## Delayed self-heterodyne beat spectrum

### Setting, conventions and result

A single-mode laser emits a field of constant amplitude,

$$E(t)=E_0\,e^{i[2\pi\nu_0 t+\varphi(t)]},$$

where $\nu_0$ is the mean optical frequency and $\varphi(t)$ the random phase. A splitter divides the light between two arms. One arm shifts its frequency by $f_s$, the other delays it by $\tau_d$. The arms recombine with parallel polarisation on a photodetector of flat response. The product of the shifted field and the conjugate of the delayed field has the phase $2\pi f_s t+2\pi\nu_0\tau_d+\psi(t)$, with the beat phase noise

$$\psi(t)=\varphi(t)-\varphi(t-\tau_d).$$

The beat part of the photocurrent is therefore $B\cos[2\pi f_s t+2\pi\nu_0\tau_d+\psi(t)]$, with a constant $B$. Let $b(t)=e^{i\psi(t)}$ and

$$R(\tau)=\langle b(t+\tau)\,b^*(t)\rangle,\qquad S(f)=\int_{-\infty}^{\infty}R(\tau)\,e^{-2\pi i f\tau}\,d\tau .$$

For stationary $\psi$, a time average removes the term at $2f_s$ from the current's autocorrelation. This leaves $\tfrac12B^2\,\mathrm{Re}[e^{2\pi i f_s\tau}R(\tau)]$. When $R$ is real, $S$ is even, and the two-sided current spectrum consists of two copies of $S$, centred at $\pm f_s$, each multiplied by $B^2/4$. In what follows $f$ is the offset from the centre of one copy and takes both signs. Since $R(0)=1$, $S$ has unit area.

The spectral densities of frequency noise, $S_\nu$, and of beat phase noise, $S_\psi$, are one-sided: their integrals over $0<f<\infty$ give variances. The laser line has full width at half maximum (FWHM) $\Delta\nu$. With the dimensionless delay

$$\xi=2\pi\,\Delta\nu\,\tau_d ,$$

the results to be derived are the correlation

$$R(\tau)=\exp\!\left[-2\pi\,\Delta\nu\,\min(|\tau|,\tau_d)\right],$$

the spectrum

$$S(f)=e^{-\xi}\,\delta(f)+\frac{1}{\pi}\frac{\Delta\nu}{\Delta\nu^2+f^2}\left[1-e^{-\xi}\left(\cos 2\pi f\tau_d+\frac{\Delta\nu}{f}\sin 2\pi f\tau_d\right)\right],$$

and, for stationary frequency noise of any spectrum for which the integrals below converge,

$$S_\psi(f)=4\sin^2(\pi f\tau_d)\,\frac{S_\nu(f)}{f^2}.$$

### First derivation: independent phase increments

**Premises.** The increments of $\varphi$ over disjoint time intervals are statistically independent, and their distribution depends on the length of the interval alone. The laser line is a Lorentzian of FWHM $\Delta\nu$ centred at $\nu_0$.

**The field correlation.** Define

$$g(\tau)=\langle e^{i[\varphi(t+\tau)-\varphi(t)]}\rangle .$$

By the Wiener–Khinchin theorem, the normalised laser line is the Fourier transform of $g$. The function $g(\tau)=e^{-\pi\Delta\nu|\tau|}$ gives

$$\int_{-\infty}^{\infty}e^{-\pi\Delta\nu|\tau|}e^{-2\pi i f\tau}\,d\tau=\frac{2\pi\Delta\nu}{(\pi\Delta\nu)^2+(2\pi f)^2}=\frac{\Delta\nu/2\pi}{f^2+(\Delta\nu/2)^2},$$

where $f$ is here the offset from $\nu_0$. This is the Lorentzian of FWHM $\Delta\nu$. Because the Fourier transform is invertible, the assumed line fixes $g(\tau)=e^{-\pi\Delta\nu|\tau|}$.

**Lags shorter than the delay.** Let $0\le\tau\le\tau_d$ and write

$$\psi(t+\tau)-\psi(t)=\underbrace{[\varphi(t+\tau)-\varphi(t)]}_{X}-\underbrace{[\varphi(t-\tau_d+\tau)-\varphi(t-\tau_d)]}_{Y}.$$

The increment $X$ belongs to the interval from $t$ to $t+\tau$, and $Y$ to the interval from $t-\tau_d$ to $t-\tau_d+\tau$. The second interval ends no later than the first begins. The intervals share no more than an endpoint, so $X$ and $Y$ are independent. Both have length $\tau$, hence

$$R(\tau)=\langle e^{iX}\rangle\langle e^{-iY}\rangle=|g(\tau)|^2=e^{-2\pi\Delta\nu\tau}.$$

**Lags longer than the delay.** For $\tau\ge\tau_d$ the same four phases are grouped differently:

$$\psi(t+\tau)-\psi(t)=[\varphi(t+\tau)-\varphi(t+\tau-\tau_d)]-[\varphi(t)-\varphi(t-\tau_d)].$$

These increments belong to two intervals of length $\tau_d$, and the later one begins at $t+\tau-\tau_d\ge t$. They are again independent, so

$$R(\tau)=|g(\tau_d)|^2=e^{-2\pi\Delta\nu\tau_d}.$$

The definition of $R$ gives $R(-\tau)=R^*(\tau)$, and $R$ is real. Both cases and both signs of the lag combine into

$$R(\tau)=\exp[-2\pi\Delta\nu\min(|\tau|,\tau_d)].$$

**The spectrum.** Put $a=2\pi\Delta\nu$ and $\omega=2\pi f$. The correlation is the constant $e^{-\xi}$ plus a part that vanishes for $|\tau|\ge\tau_d$. The constant transforms into $e^{-\xi}\delta(f)$, a carrier of weight $e^{-\xi}$. The remaining part gives the continuum

$$S_c(f)=2\int_0^{\tau_d}\left(e^{-a\tau}-e^{-a\tau_d}\right)\cos\omega\tau\,d\tau .$$

The two integrals needed are

$$\int_0^{\tau_d}e^{-a\tau}\cos\omega\tau\,d\tau=\frac{a+e^{-a\tau_d}(\omega\sin\omega\tau_d-a\cos\omega\tau_d)}{a^2+\omega^2},\qquad \int_0^{\tau_d}\cos\omega\tau\,d\tau=\frac{\sin\omega\tau_d}{\omega}.$$

The terms in $\sin\omega\tau_d$ combine through

$$\frac{\omega}{a^2+\omega^2}-\frac1\omega=-\frac{a^2}{\omega(a^2+\omega^2)},$$

so that

$$S_c(f)=\frac{2a}{a^2+\omega^2}\left[1-e^{-a\tau_d}\left(\cos\omega\tau_d+\frac a\omega\sin\omega\tau_d\right)\right].$$

Restoring $a$ and $\omega$ turns the prefactor into $\Delta\nu/[\pi(\Delta\nu^2+f^2)]$ and reproduces the stated spectrum.

### Second derivation: filtered frequency noise

**Premises.** The instantaneous frequency deviation $\delta\nu(t)=\dot\varphi/2\pi$ is a stationary Gaussian process of zero mean with one-sided spectral density $S_\nu(f)$. For the closed form, $S_\nu$ is white, that is, independent of $f$.

**The beat phase spectrum.** The beat phase is a moving integral of the frequency deviation:

$$\psi(t)=2\pi\int_0^{\tau_d}\delta\nu(t-u)\,du .$$

This is a linear, time-invariant filter with transfer function

$$H(f)=2\pi\int_0^{\tau_d}e^{-2\pi i f u}\,du=\frac{1-e^{-2\pi i f\tau_d}}{i f},\qquad |H(f)|^2=\frac{4\sin^2(\pi f\tau_d)}{f^2}.$$

A filter multiplies a spectral density by $|H|^2$, which gives

$$S_\psi(f)=4\sin^2(\pi f\tau_d)\,\frac{S_\nu(f)}{f^2}.$$

This step uses neither the Gaussian premise nor whiteness.

**From phase spectrum to correlation.** The difference $\psi(t+\tau)-\psi(t)$ results from a further filter, $e^{2\pi i f\tau}-1$, whose squared modulus is $4\sin^2(\pi f\tau)$. The variance of the difference is therefore

$$D(\tau)=16\int_0^\infty\sin^2(\pi f\tau)\sin^2(\pi f\tau_d)\,\frac{S_\nu(f)}{f^2}\,df .$$

A Gaussian variable $Z$ of zero mean obeys $\langle e^{iZ}\rangle=e^{-\langle Z^2\rangle/2}$. Hence, for a general frequency-noise spectrum,

$$R(\tau)=\exp\!\left[-8\int_0^\infty\sin^2(\pi f\tau)\sin^2(\pi f\tau_d)\,\frac{S_\nu(f)}{f^2}\,df\right].$$

**Linewidth for white noise.** The laser phase increment over a time $\tau$ is the same moving integral with $\tau$ in place of $\tau_d$. With

$$\int_0^\infty\frac{\sin^2(\pi f\tau)}{f^2}\,df=\frac{\pi^2|\tau|}{2},$$

its variance is $2\pi^2S_\nu|\tau|$. The field correlation is then $e^{-\pi^2S_\nu|\tau|}$. Comparison with $e^{-\pi\Delta\nu|\tau|}$, the correlation of a Lorentzian line of FWHM $\Delta\nu$, gives

$$\Delta\nu=\pi S_\nu .$$

**The double-sine integral.** The identity

$$4\sin^2A\,\sin^2B=2\sin^2A+2\sin^2B-\sin^2(A+B)-\sin^2(A-B),$$

with $A=\pi f\tau$ and $B=\pi f\tau_d$, reduces the integral to four of the type just used:

$$4\int_0^\infty\frac{\sin^2(\pi f\tau)\sin^2(\pi f\tau_d)}{f^2}\,df=\frac{\pi^2}{2}\left(2|\tau|+2\tau_d-|\tau+\tau_d|-|\tau-\tau_d|\right).$$

Since $|\tau+\tau_d|+|\tau-\tau_d|=2\max(|\tau|,\tau_d)$, the bracket equals $2\min(|\tau|,\tau_d)$. The exponent of $R$ is thus

$$-2\pi^2S_\nu\min(|\tau|,\tau_d)=-2\pi\Delta\nu\min(|\tau|,\tau_d),$$

in agreement with the first derivation.

**Carrier and continuum.** The carrier follows here from the mean phasor. The variance of $\psi$ is $2\pi^2S_\nu\tau_d=2\pi\Delta\nu\tau_d=\xi$, so $\langle b\rangle=e^{-\xi/2}$. The constant part of the phasor contributes a line of weight $|\langle b\rangle|^2=e^{-\xi}$.

The fluctuating part has the correlation $C(\tau)=R(\tau)-e^{-\xi}$. It is continuous and vanishes for $|\tau|\ge\tau_d$. Inside this range its slope is $C'(\tau)=-a\,\mathrm{sgn}(\tau)\,e^{-a|\tau|}$, with $a=2\pi\Delta\nu$ as before. Integration by parts has no boundary terms and gives

$$i\omega\,S_c(f)=\int_{-\tau_d}^{\tau_d}C'(\tau)\,e^{-i\omega\tau}\,d\tau=2ia\int_0^{\tau_d}e^{-a\tau}\sin\omega\tau\,d\tau .$$

The remaining integral is elementary:

$$S_c(f)=\frac{2a}{\omega}\,\frac{\omega-e^{-a\tau_d}(\omega\cos\omega\tau_d+a\sin\omega\tau_d)}{a^2+\omega^2}.$$

Division of the numerator by $\omega$ reproduces the continuum found before.

### Long and short delays

**Long delay, $\xi\gg1$.** Because $|\sin 2\pi f\tau_d|\le2\pi|f|\tau_d$, the term $(\Delta\nu/f)\sin2\pi f\tau_d$ has magnitude at most $\xi$. The square bracket in $S(f)$ therefore differs from 1 by at most $(1+\xi)e^{-\xi}$ at every offset. This bound and the carrier weight both tend to zero as $\xi\to\infty$, leaving

$$S(f)\to\frac1\pi\,\frac{\Delta\nu}{\Delta\nu^2+f^2}.$$

Half the peak value is reached at $|f|=\Delta\nu$, so the FWHM is $2\Delta\nu$, twice the laser linewidth. A level 20 dB below the peak requires $1+(f/\Delta\nu)^2=100$. The full width there is

$$W_{20}=2\sqrt{99}\,\Delta\nu .$$

**Short delay, $\xi\ll1$.** The carrier weight $e^{-\xi}$ approaches 1. At fixed $f\tau_d$ the leading term of the continuum is

$$S_c(f)\simeq\frac{2\Delta\nu}{\pi f^2}\sin^2(\pi f\tau_d)=\xi\,\tau_d\left[\frac{\sin(\pi f\tau_d)}{\pi f\tau_d}\right]^2 .$$

It has zeros at $f=m/\tau_d$ for every nonzero integer $m$, hence ripples of period $1/\tau_d$. With $S_\nu=\Delta\nu/\pi$, it also equals $S_\psi(|f|)/2$: the one-sided phase noise is shared equally between the two sidebands.

At any finite $\xi$, the square bracket in $S(f)$ equals $1-e^{-\xi}$ at these offsets and $1+e^{-\xi}$ at half-odd multiples of $1/\tau_d$. The ratio of the two values is $\coth(\xi/2)$, which tends to 1 as $\xi$ grows. The ripples thus fade at long delay.

The ripples shrink and the centre of the continuum rises towards the long-delay Lorentzian as the delay grows. The curves show $\pi\Delta\nu\,S_c$, without the carrier, against positive offsets $f/\Delta\nu$ at fixed $\Delta\nu$, for $\xi$ = 0.5, 1 and 2 and for the limit $\xi\to\infty$.

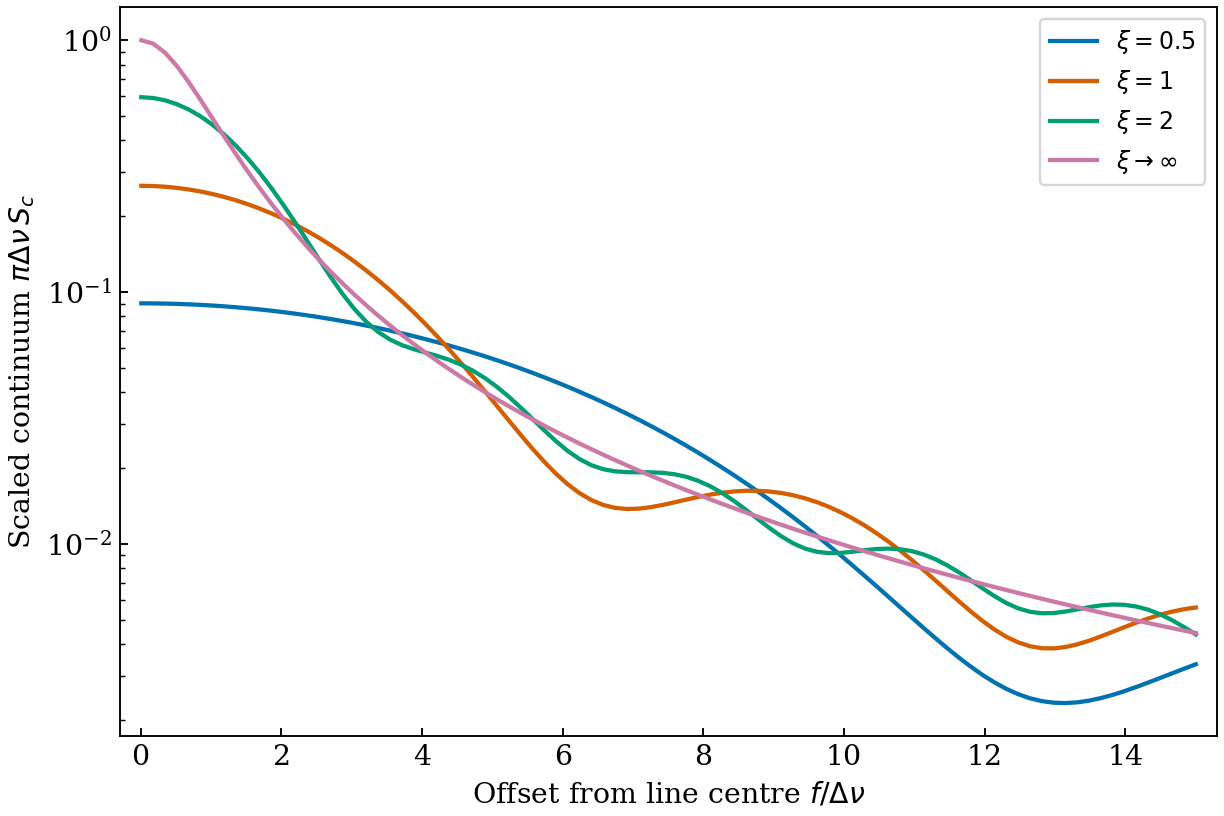

### A DFB laser with two fibre lengths

Consider a model distributed-feedback (DFB) laser that satisfies the premises above, with $\Delta\nu$ = 1 MHz. Its light is delayed by 2 km of fibre with an assumed group index $n_g$ = 1.47. The delay is $\tau_d=n_gL/c$, where $L$ is the extra fibre length and $c$ the speed of light in vacuum. For comparison, the second column replaces the fibre by one of length 2 m with the same group index.

| Quantity | Long fibre | Short fibre |
|---|---|---|
| Delay $\tau_d$ (ns) | 9810 | 9.81 |
| Dimensionless delay $\xi$ | 61.6 | 0.0616 |
| Carrier weight $e^{-\xi}$ | 1.74 × 10⁻²⁷ | 0.940 |
| Ripple period $1/\tau_d$ (MHz) | 0.102 | 102 |
| Bracket ratio minus one, $\coth(\xi/2)-1$ | 3.47 × 10⁻²⁷ | 31.5 |

For the long fibre, the bound $(1+\xi)e^{-\xi}$ is 1.09 × 10⁻²⁵, so the long-delay form applies. The beat line has an FWHM of 2.00 MHz and a 20 dB full width of 19.9 MHz. Division of the latter by $2\sqrt{99}$ returns the laser linewidth. The white frequency-noise level is $S_\nu=\Delta\nu/\pi$ = 3.18 × 10⁵ Hz²/Hz.

For the short fibre, most of the beat power lies in the carrier. The width of that carrier in this model is zero and does not measure $\Delta\nu$; the linewidth is contained in the carrier weight and in the continuum.

### What each route assumes

Both routes assume constant field amplitude, a fixed delay, a noiseless frequency shift and a detector that adds no noise. Their statistical premises differ.

**The first route** needs stationary, independent phase increments and a Lorentzian laser line. It needs no Gaussian distribution. Suppose, for example, that the phase jumps by $+\theta$ or $-\theta$ with equal probability, at independent random times of mean rate $r$, with $0<\theta<2\pi$. Averaging $\cos^n\theta$ over the Poisson distribution of the number $n$ of jumps gives

$$g(\tau)=e^{-r(1-\cos\theta)|\tau|},\qquad \Delta\nu=\frac{r(1-\cos\theta)}{\pi}.$$

The line is Lorentzian and the increments are independent, so the beat correlation and spectrum hold with this $\Delta\nu$.

**The second route** needs stationary Gaussian frequency noise to pass from $S_\psi$ to $R$. It does not need independent increments: the integral for $R$ admits coloured noise, provided that it converges. White noise is required for the closed form with $\min(|\tau|,\tau_d)$ obtained here.

The jump model shows what the Gaussian premise contributes. Its frequency deviation is a train of impulses of area $\pm\theta/2\pi$, whose one-sided spectral density is $S_\nu=r\theta^2/2\pi^2$. Therefore

$$\frac{\Delta\nu}{\pi S_\nu}=\frac{2(1-\cos\theta)}{\theta^2},$$

which tends to 1 for small jumps and equals 0.811 for $\theta=\pi/2$. The relation $S_\psi=4\sin^2(\pi f\tau_d)S_\nu/f^2$ still holds for these jumps, but the Gaussian relation $\Delta\nu=\pi S_\nu$ does not hold at $\theta=\pi/2$. The two derivations meet where their premises overlap: Gaussian white frequency noise, for which the phase increments are both Gaussian and independent.